## Premises and conventions

1. The isolated molecule has a Hamiltonian $H$ with discrete, nondegenerate levels $E_n$ and orthonormal eigenstates $|n\rangle$.
2. A pulse prepares the normalised bright state $|b\rangle$ at $t=0$. Write
$$c_n=\langle n|b\rangle,\qquad p_n=|c_n|^2,\qquad \sum_n p_n=1 .$$
3. $\Gamma$ is the full width at half maximum (FWHM), in energy, of the envelope of the $p_n$. $\rho$ is the number of coupled levels per unit energy.
4. The survival probability is $P(t)=|\langle b|e^{-iHt/\hbar}|b\rangle|^2$. The dilution factor $\sigma$ is its long-time average.

Radiative and other decay is left out until the section on fluorescence.

## 1. Long-time average

Inserting the eigenstates gives the amplitude $\sum_n p_n e^{-iE_nt/\hbar}$. Its squared modulus is

$$P(t)=\sum_{n,m}p_np_m\cos(\omega_{nm}t),\qquad \omega_{nm}=\frac{E_n-E_m}{\hbar}.$$

The sine terms cancel in pairs, because $\omega_{nm}=-\omega_{mn}$. Average over a time $T$:

$$\frac1T\int_0^TP(t)\,dt=\sum_np_n^2+\sum_{n\ne m}p_np_m\frac{\sin\omega_{nm}T}{\omega_{nm}T}.$$

Each term of the second sum vanishes as $T\to\infty$, since $\omega_{nm}\neq0$. Each is also bounded by $p_np_m$, and these bounds have a finite sum. By dominated convergence the whole second sum vanishes, even for infinitely many levels. Hence

$$\boxed{\;\sigma=\sum_np_n^2=\sum_n|c_n|^4\;}$$

Equal gaps between different pairs of levels do no harm: the step requires nonzero gaps, not distinct ones. If levels were degenerate, the terms with $E_n=E_m$ would survive too, and the $p_n$ of each degenerate set would have to be added before squaring.

## 2. Number of participating states

Define $N_{\rm eff}=1/\sigma$. Two facts justify the name.

- If $N$ states share the bright character equally, $p_n=1/N$, so $\sigma=N(1/N)^2=1/N$ and $N_{\rm eff}=N$.
- If at most $N$ of the $p_n$ are nonzero, the Cauchy–Schwarz inequality gives $1=(\sum p_n)^2\le N\sum p_n^2$. Also $\sum p_n^2\le(\sum p_n)^2=1$. Therefore $1\le N_{\rm eff}\le N$.

$N_{\rm eff}$ is thus the number of equally weighted states that would give the same long-time average.

## 3. Smooth Lorentzian envelope

Take equally spaced levels $E_n=nD$, with $D=1/\rho$ and $n$ running over all integers. Energies are measured from the line centre. Let $g=\Gamma/2$ and choose the weights

$$w_n=\frac{1}{S_1}\frac{1}{n^2D^2+g^2},\qquad S_1=\sum_n\frac1{n^2D^2+g^2}.$$

In this section $p_n=w_n$, without fluctuations. The partial-fraction expansion of the hyperbolic cotangent gives

$$S_1=\frac{\pi}{gD}\coth\frac{\pi g}{D}.$$

The sum of squares follows by differentiation with respect to $g$:

$$S_2=\sum_n\frac1{(n^2D^2+g^2)^2}=-\frac1{2g}\frac{dS_1}{dg}
=\frac{\pi}{2g^3D}\coth\frac{\pi g}{D}+\frac{\pi^2}{2g^2D^2}\frac1{\sinh^2(\pi g/D)}.$$

Put $y=\pi g/D=\pi\Gamma\rho/2$. Then

$$S_1=\frac{\pi^2}{D^2}\frac{\coth y}{y},\qquad
S_2=\frac{\pi^4}{2D^4}\left(\frac{\coth y}{y^3}+\frac{1}{y^2\sinh^2y}\right),$$

and the dilution factor of the smooth comb is

$$\sum_nw_n^2=\frac{S_2}{S_1^2}=\frac12\left(\frac{\tanh y}{y}+\frac1{\cosh^2y}\right).$$

Two limits:

- $y\to0$: the sum tends to 1. The level at the line centre carries all the bright character, and nothing is diluted.
- $y\to\infty$: $\tanh y\to1$ and $y/\cosh^2y\to0$, so the sum tends to $1/(2y)$.

Thus, for many levels under the line,

$$\boxed{\;\sigma_0=\frac1{\pi\Gamma\rho},\qquad \Gamma\rho\gg1\;}$$

The same result follows from an integral. The normalised Lorentzian is

$$L(E)=\frac{\Gamma/2\pi}{E^2+\Gamma^2/4},\qquad w_n\simeq\frac{L(E_n)}{\rho}.$$

In the variable $E/\Gamma$ the level spacing is $1/(\Gamma\rho)$. As this spacing goes to zero, the Riemann sum becomes an integral:

$$\sum_nw_n^2\to\frac1\rho\int_{-\infty}^{\infty}L(E)^2\,dE=\frac1{\pi\Gamma\rho}.$$

The higher sums needed below follow in the same way:

$$\sum_nw_n^3\to\frac{3}{2\pi^2(\Gamma\rho)^2}=\frac32\sigma_0^2,\qquad
\sum_nw_n^4\to\frac{5}{2\pi^3(\Gamma\rho)^3}=\frac52\sigma_0^3 .$$

The full sum $\sum_nw_n^2$ of the smooth comb is compared with its many-level limit $1/(\pi\Gamma\rho)$ as a function of $\Gamma\rho$, with one level held at the line centre. At small $\Gamma\rho$ the full sum levels off at 1, while the limit rises beyond it. The two curves merge quickly on the other side: at $\Gamma\rho=2$ the full sum is only 2.0 % above the limit.

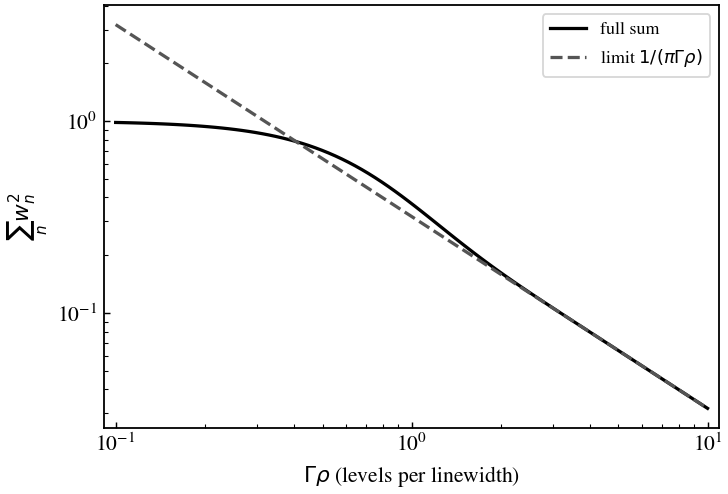

## 4. Gaussian amplitudes

Now let the amplitudes fluctuate from level to level beneath the smooth envelope.

**Real case.** If $H$ is a real symmetric matrix in a real basis that contains $|b\rangle$, the $c_n$ can be chosen real. The statistical premise, modelled on the Gaussian orthogonal ensemble (GOE), is

$$c_n=\frac{\sqrt{w_n}\,x_n}{\sqrt B},\qquad B=\sum_nw_nx_n^2,$$

with independent real normal variables $x_n$ of mean 0 and variance 1. The factor $B$ enforces $\sum_nc_n^2=1$ in every realisation. Then

$$\sigma=\frac{A}{B^2},\qquad A=\sum_nw_n^2x_n^4 .$$

The normal distribution has

$$\langle x^2\rangle=1,\quad\langle x^4\rangle=3,\quad\langle x^6\rangle=15,\quad\langle x^8\rangle=105 .$$

Write $\sigma_0=\sum_nw_n^2$. By independence,

$$\langle A\rangle=3\sigma_0,\qquad \langle B\rangle=1,$$
$$\operatorname{Var}A=(105-9)\sum_nw_n^4,\qquad \operatorname{Var}B=(3-1)\sum_nw_n^2=2\sigma_0 .$$

With the Lorentzian sums, $\operatorname{Var}(A/\sigma_0)\to240\,\sigma_0$. Both this variance and $\operatorname{Var}B$ vanish as $\Gamma\rho\to\infty$. By Chebyshev's inequality, $A/\sigma_0\to3$ and $B\to1$ in probability. Their combination gives $\sigma/\sigma_0\to3$ in probability:

$$\boxed{\;\sigma\simeq\frac{3}{\pi\Gamma\rho},\qquad N_{\rm eff}\simeq\frac{\pi\Gamma\rho}{3}\qquad\text{(real Gaussian)}\;}$$

**Complex case.** Replace $x_n$ by $z_n$, whose real and imaginary parts are independent normal variables of mean 0 and variance $1/2$. Then $u=|z_n|^2$ has the density $e^{-u}$ for $u\ge0$, so

$$\langle|z|^2\rangle=1,\qquad\langle|z|^4\rangle=\int_0^\infty u^2e^{-u}\,du=2 .$$

All moments of $u$ are finite, so the same variance argument applies:

$$\boxed{\;\sigma\simeq\frac{2}{\pi\Gamma\rho},\qquad N_{\rm eff}\simeq\frac{\pi\Gamma\rho}{2}\qquad\text{(complex Gaussian)}\;}$$

The factors 3 and 2 are the ratios $\langle x^4\rangle/\langle x^2\rangle^2$ and $\langle|z|^4\rangle/\langle|z|^2\rangle^2$.

**Check with equal weights.** Let $w_n=1/N$ for $N$ levels. The direction of a Gaussian vector is independent of its length, because its density depends on the length alone. In the real case, with $r^2=\sum x_n^2$,

$$\Big\langle\sum_nx_n^4\Big\rangle=\langle\sigma\rangle\langle r^4\rangle,\qquad
\langle r^4\rangle=3N+N(N-1)=N(N+2),$$

so $\langle\sigma\rangle=3N/[N(N+2)]=3/(N+2)$. In the complex case,

$$\Big\langle\Big(\sum_n|z_n|^2\Big)^2\Big\rangle=2N+N(N-1)=N(N+1),$$

so $\langle\sigma\rangle=2/(N+1)$. Both give $\langle\sigma\rangle=1$ at $N=1$, as normalisation demands. At large $N$ they approach $3/N$ and $2/N$.

## 5. Spread between realisations

One molecule at one excess energy supplies one set of amplitudes, so the scatter of $\sigma$ matters. For the real case put

$$a=\frac{A-3\sigma_0}{3\sigma_0},\qquad \beta=B-1 .$$

To first order in these small deviations, $\sigma/(3\sigma_0)=1+a-2\beta$. The variances and the covariance are

$$\operatorname{Var}a=\frac{96}{9}\frac{\sum w_n^4}{\sigma_0^2}=\frac{80}{3}\sigma_0,\qquad
\operatorname{Var}\beta=2\sigma_0,$$
$$\operatorname{Cov}(a,\beta)=\frac{(15-3)\sum w_n^3}{3\sigma_0}=6\sigma_0 .$$

Hence

$$\operatorname{Var}(a-2\beta)=\frac{80}{3}\sigma_0-4\cdot6\sigma_0+4\cdot2\sigma_0=\frac{32}{3}\sigma_0 .$$

The leading relative standard deviation of $\sigma$ is therefore

$$\delta=\sqrt{\frac{32\,\sigma_0}{3}} .$$

It falls as $(\Gamma\rho)^{-1/2}$.

## 6. From survival probability to fluorescence

Let every level have the same total decay rate $k=1/\tau$. The populations then acquire the common factor $e^{-kt}$. Let the detected, unrelaxed emission band arise from the component $|b\rangle$ alone, so that its photon rate is proportional to $e^{-kt}P(t)$.

Divide the photon yield of this band by the yield that a stationary $|b\rangle$ would give:

$$Y=\frac{\int_0^\infty e^{-kt}P(t)\,dt}{\int_0^\infty e^{-kt}\,dt}
=\sum_{n,m}p_np_m\frac{k^2}{k^2+\omega_{nm}^2}.$$

The diagonal terms give $\sigma$ and the others are not negative, so $Y\ge\sigma$.

An upper bound follows for equally spaced levels. Group the terms by $j=n-m$ and put $\kappa=\hbar k$. By Cauchy–Schwarz, $\sum_np_np_{n+j}\le\sum_np_n^2=\sigma$ for each $j$. Therefore

$$\sigma\le Y\le\sigma\sum_{j=-\infty}^{\infty}\frac{\kappa^2}{\kappa^2+j^2D^2}
=\sigma\,x\coth x,\qquad x=\pi\kappa\rho .$$

The last step is the sum $S_1$ with $g$ replaced by $\kappa$, multiplied by $\kappa^2$. As $x\to0$, $x\coth x\to1$, and the relative yield of the unrelaxed band becomes the dilution factor. The condition is that the decay width $\kappa$ be small compared with the level spacing:

$$\hbar k\ll\frac1\rho .$$

The bound holds for any $p_n$ on the comb, hence for each Gaussian realisation separately.

## 7. Illustration: a model of anthracene S$_1$ versus excess energy

Anthracene, C$_{14}$H$_{10}$, has 24 atoms. As a nonlinear molecule it has $3\cdot24-6=66$ vibrational modes. Their frequencies are replaced by a model. In this section energies are divided by $hc$ and given in cm$^{-1}$, and excess energy is counted from the vibrational ground level of S$_1$.

**Density of states.** The assumed frequency unit is $\omega_0=$ 200 cm$^{-1}$. The assumed harmonic modes are 8 at $\omega_0$, 24 at $3\omega_0$, 24 at $6\omega_0$ and 10 at $15\omega_0$. At an excess energy $n\omega_0$ with $n<15$ the last group stays unexcited.

The number of ways to place $q$ quanta in $s$ equal modes is $\binom{q+s-1}{s-1}$. With $l$ quanta in the modes at $3\omega_0$ and $q$ in those at $6\omega_0$, the number of states in shell $n$ is

$$G(n)=\sum_{3l+6q\le n}\binom{q+23}{23}\binom{l+23}{23}\binom{n-3l-6q+7}{7}.$$

The model spreads each shell evenly over a width $\omega_0$. An assumed fraction $f=$ 0.125 of the states couples to $|b\rangle$. This gives $\rho=fG(n)/\omega_0$. Across the line the coupled levels are treated as the equally spaced comb of section 3.

**Line and lifetime.** The assumed width is $\Gamma=$ 1 cm$^{-1}$ at each excess energy, and the assumed lifetime is $\tau=$ 10 ns. The decay width is

$$\frac{\kappa}{hc}=\frac1{2\pi c\tau},$$

which is 5.31 × 10⁻⁴ cm$^{-1}$. The amplitudes are taken as real Gaussian, so $\sigma=3\sigma_0$ to leading order.

| $n$ | Excess energy (cm$^{-1}$) | $\rho$ (per cm$^{-1}$) | $\sigma_0=1/(\pi\Gamma\rho)$ | $\sigma=3\sigma_0$ | $N_{\rm eff}$ | $\delta$ | $x\coth x-1$ |
|---|---|---|---|---|---|---|---|
| 8 | 1600 | 23.2 | 0.0137 | 0.0412 | 24.3 | 0.38 | 5.0 × 10⁻⁴ |
| 9 | 1800 | 59.2 | 0.00538 | 0.0161 | 62.0 | 0.24 | 0.0032 |
| 10 | 2000 | 146 | 0.00218 | 0.00653 | 153 | 0.15 | 0.020 |

The last column is an upper bound on the relative amount by which the fluorescence yield $Y$ exceeds $\sigma$ in this model. It stays below 1/20 in all three rows.

Between the first and last rows the density of coupled states grows by a factor of 6.31. At fixed $\Gamma$, $\sigma$ falls by the same factor, because $\sigma\propto1/\rho$. At the highest excess energy the leading-order dilution factor is 0.00653 , and the bright character is shared by an effective 153 states. These are values of the model.